Square-root slowing of a flip: margin comments on an SRAM cell during read

1. Beside the formula.

Let a held state vanish at the current Ic in a saddle-node bifurcation with the local form dx/dt = a(I − Ic) + bx², where a > 0 and b > 0. A rectangular pulse of amplitude I > Ic has to carry x from a fixed negative value to a fixed positive one, and the full rate is taken to have no other zero on that path. The time T needed is then described by

Tloc = π/√(ab(I − Ic)),   (1)

in the sense that T/Tloc → 1 as I → Ic from above. The attempt in comment 4 uses (1) far above Ic and is wrong. Comments 2 and 3 set up the cell on which it fails.

2. Beside "the cell".

The model cell has two storage nodes with voltages V₁ and V₂, each with a constant capacitance C to ground. Its state is u = V₁ − V₂. Assume that the cross-coupled inverters supply the difference current g₀u − ku³, with positive constants g₀ and k, independently of V₁ + V₂. During read, each node is tied to its bit line through a linear access conductance ga < g₀, and both bit lines are held at one voltage VB. The access currents ga(VB − V₁) and ga(VB − V₂) then differ by −ga·u. A disturbance feeds the current I into node 1, which starts as the low node. Subtracting the two node equations gives

C du/dt = I − J(u),   J(u) = ku³ − gu,   (2)

with g = g₀ − ga during read and g = g₀ during hold.

At I = 0 there are two stable states, u = ±U with U = √(g/k), and an unstable trip point at u = 0. The cell starts at −U, there is no noise, and g stays constant until the cell has settled. After the pulse, u relaxes to the stable state of its own sign, so the cell flips if the pulse carries u past zero. Define T as the time from −U to 0, and the critical charge at amplitude I as Qc = IT.

3. Beside "reduced static margin".

On the path −U ≤ u ≤ 0 the restoring current is J = |u|(g − ku²). It vanishes at both ends and has its maximum at u* = −U/√3, where

Ic = J(u*) = 2gU/(3√3).   (3)

For 0 < I < Ic the equation J(u) = I has two roots on the path, and the cell stops at the first however long the pulse lasts. The roots merge at I = Ic. Thus Ic is the static margin expressed as a current; it varies as g^(3/2), and the read lowers it. With x = u − u*, equation (2) becomes

C dx/dt = (I − Ic) + √3·kUx² − kx³,   (4)

so that a = 1/C and b = √3·kU/C. The path runs from x₁ = −(1 − 1/√3)U to x₂ = U/√3.

Take the assumed parameters C = 1 fF, g₀ = 100 µS, ga = 60 µS and k = 200 µA/V³; all numbers below belong to this model. During hold, U = 0.707 V and Ic = 27.2 µA. During read, U = 0.447 V and Ic = 6.89 µA. The question is whether a pulse of I = 100 µA lasting tp = 6 ps flips the cell during read.

4. Beside the attempt, which is wrong.

(W1) Near the bifurcation, drop the cubic term of (4) and keep dx/dt = a(I − Ic) + bx².

(W2) "The passage is slow near x = 0 and fast elsewhere, so the end points do not matter." Write T = ∫ dx/[a(I − Ic) + bx²], taken from −∞ to +∞.

(W3) Put x = w tan θ with w = √(a(I − Ic)/b). The integrand becomes dθ/(bw), and θ runs through π. Hence T = π/(bw), which is (1), and its value is 26.2 ps.

(W4) The critical charge is then 2.62 fC, while the pulse delivers 0.600 fC. Wrong answer: the cell keeps its bit, with a safety factor of 4.4 in charge.

5. Beside the answer: the symptom.

The restoring current lies between 0 and Ic along the whole path. The net current charging C therefore lies between I − Ic and I, and the charge it has to supply is Q₀ = CU. It follows that

Q₀/I ≤ T ≤ Q₀/(I − Ic).   (5)

During read Q₀ = 0.447 fC, so T lies between 4.47 ps and 4.80 ps. The 26.2 ps of (W3) is longer than the cell could resist even if it opposed the pulse with its peak current all the way.

To see where this contradiction begins, define the overdrive ε = I/Ic − 1. Equation (3) gives ab = 9Ic/(2Q₀²), and (1) becomes

Tloc = (π√2/3)·Q₀/(Ic√ε).   (6)

This exceeds the upper bound Q₀/(Ic·ε) of (5) when ε > 9/(2π²), that is, above 1.46 Ic. The pulse in question has I = 14.5 Ic.

A second symptom appears on comparing read with hold. Lowering g shortens the path and lowers J at every point that remains on it, so at equal amplitude the cell flips sooner during read. Formula (1) gives 26.2 ps during read and 23.5 ps during hold. It has the order reversed and makes the cell with the smaller margin the harder one to flip.

6. Beside (W2): the faulty line.

The length w is the half-width of the bottleneck: at x = ±w the local rate is twice its minimum, and the stretch |x| < w takes half of Tloc. Moving the ends to infinity presupposes that this stretch lies well inside the path, w ≪ |x₁| and w ≪ x₂. Since w = U√(2ε)/3, the bottleneck widens with overdrive and reaches the starting point at ε = 6 − 3√3 = 0.804.

For the given pulse, w = 0.775 V, whereas |x₁| = 0.189 V and x₂ = 0.258 V. The whole path sits inside the bottleneck, and the fast outer stretches claimed in (W2) do not exist on it. Keeping (W1) but restoring the end points gives

Tq = [arctan(x₂/w) + arctan(|x₁|/w)]/(bw).   (7)

Here Tq = 4.67 ps. Of the time computed in (W3), 82 % is spent at voltages before the starting state or beyond the trip point, and none of that is part of the time needed to flip.

7. Beside the mended derivation.

For every I > Ic the right side of (2) is positive on the path. Separating variables, with the true end points and the full restoring current, gives

T = C ∫ du/(I − J(u)),   u from −U to 0.   (8)

Then Qc = C ∫ du/(1 − J/I), whose integrand falls as I rises wherever J > 0. The critical charge therefore decreases steadily with amplitude. The charge I·Tloc from (6) is proportional to (1 + ε)/√ε, which has a minimum at I = 2Ic and grows beyond it; that minimum is a product of the slip.

Now put y = √3·x/U, s = √3 − 1 and τ = 3C/(2g) = Q₀/(√3·Ic). Equation (4) turns into τ dy/dt = D, and

T = τ ∫ dy/D,   y from −s to 1,   D = ε + 3y²/2 − y³/2.   (9)

In these variables Tloc = πτ√(2/(3ε)). The ratio Tloc/T thus depends on ε alone, and the cell parameters set the scales τ and Ic. During read τ = 37.5 ps.

8. Beside "just above Ic".

Write P = ε + 3y²/2, so that D = P − y³/2 and

1/D = 1/P + y³/(2P²) + y⁶/(4P²D).

Integrate the three terms in turn and let ε → 0.

The first gives Tq/τ. Since arctan z = π/2 − 1/z + O(1/z³) for large positive z, it equals π√(2/(3ε)) − (2/3)(1 + 1/s), up to terms that vanish with ε.

The second is odd in y and cancels between −s and s. On the remaining stretch from s to 1 it tends to 2/(9y), and it contributes (2/9) ln(1/s).

The third is at most 1/9, because P ≥ 3y²/2 and D ≥ y² on the path. By dominated convergence its limit, 2/(9(3 − y)), may be integrated, which gives (2/9) ln((3 + s)/2).

The sum is

T = Tloc + Kτ + terms that vanish as ε → 0,   (10)

K = −(2/3)(1 + 1/s) + (2/9) ln((3 + s)/(2s)) = −1.37.

The end points and the cubic term shift T by a finite amount while Tloc diverges, which proves the limit stated in comment 1 for this cell. To leading order, the relative excess Tloc/T − 1 is 0.534√ε. The critical charge diverges as

Qc ≈ (π√2/3)·Q₀/√ε   for ε → 0 from above.

The same limit holds for any rate that meets the premises of comment 1. The time spent outside a fixed small interval |x| < δ stays bounded as I → Ic. Inside it, the full rate differs from the local form by a factor that can be brought as close to 1 as desired by taking δ and I − Ic small, and each arctangent in (7), with δ as end point, tends to π/2.

9. Beside "far above Ic".

For large amplitudes, use the identity

1/(I − J) = 1/I + J/I² + J²/[I²(I − J)]

in (8). The mean of J over the path is gU/4. In the last term, J²/(I − J) ≤ J·Ic/(I − Ic). Hence

Qc = Q₀[1 + gU/(4I) + r],   0 ≤ r ≤ gU·Ic/[4I(I − Ic)].   (11)

The critical charge tends to Q₀, and T falls as 1/I, where (1) would have it fall as 1/√I. For the given pulse, (11) without r gives 0.4672 fC, and r is at most 0.0033.

10. Beside the numbers: the size of the error.

Numerical integration of (9) for the cell during read gives the following values. The last row is the given pulse.

ε | Tloc (ps) | T (ps) | Qc (fC) | Tloc/T
0.001 | 3042 | 2990 | 20.6 | 1.02
0.01 | 962 | 909 | 6.32 | 1.06
0.1 | 304 | 251 | 1.90 | 1.21
1 | 96.2 | 50.4 | 0.695 | 1.91
13.5 | 26.2 | 4.68 | 0.468 | 5.58

The attempt overstates the flip time and the critical charge by a factor of 5.58. The value Tq from (7), which still omits the cubic term, differs from T by 0.34 %, so nearly all of the error enters at (W2). By (5) and (6), Tloc/T ≥ (π√2/3)√ε, and the error grows without bound as the overdrive rises.

The curve of T bends away from the straight line of Tloc and is squeezed between the two bounds (5) as the overdrive grows. The times are plotted against ε on logarithmic axes for the cell during read, with Q₀ = 0.447 fC and Ic = 6.89 µA held fixed; Tloc crosses the upper bound at ε = 0.456 and stays above it. At the overdrive of the given pulse, ε = 13.5, T has already dropped below the pulse length of 6 ps, while Tloc is still far above it.

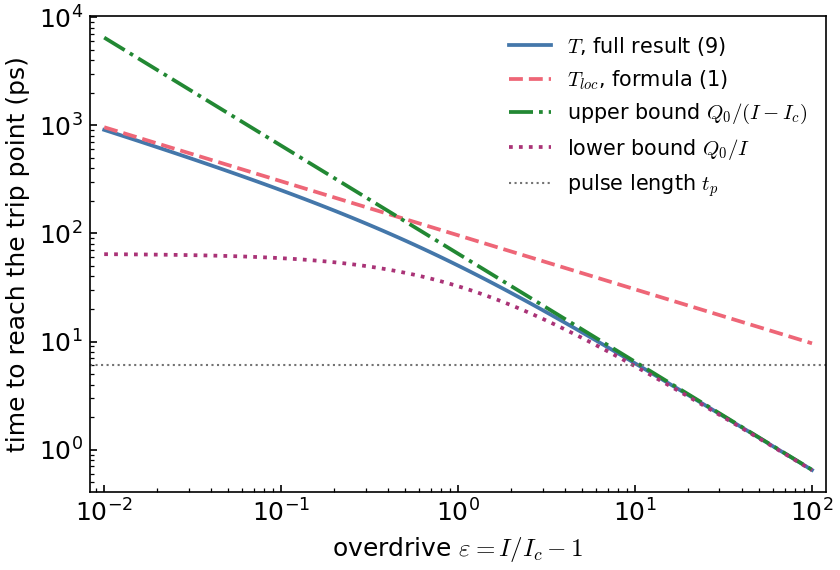

The reduced margin makes the slip worse, because a smaller Ic turns the same pulse into a larger overdrive. During hold the pulse has ε = 2.67 and the error factor is 2.71; during read these become 13.5 and 5.58.

The error is larger still if one asks for the amplitude that flips the cell within tp. Setting Tloc = tp gives I = Ic + π²/(ab·tp²) = 1.78 mA during read. The bounds (5) place the true threshold between Q₀/tp = 74.5 µA and Q₀/tp + Ic = 81.4 µA, so the attempt overstates it by a factor between 21.8 and 23.8.

The mended answer follows from (8). During hold the cell needs 8.67 ps to reach the trip point, and it survives the pulse of 6 ps. During read it needs 4.68 ps, or 0.468 fC against the 0.600 fC delivered, and it flips.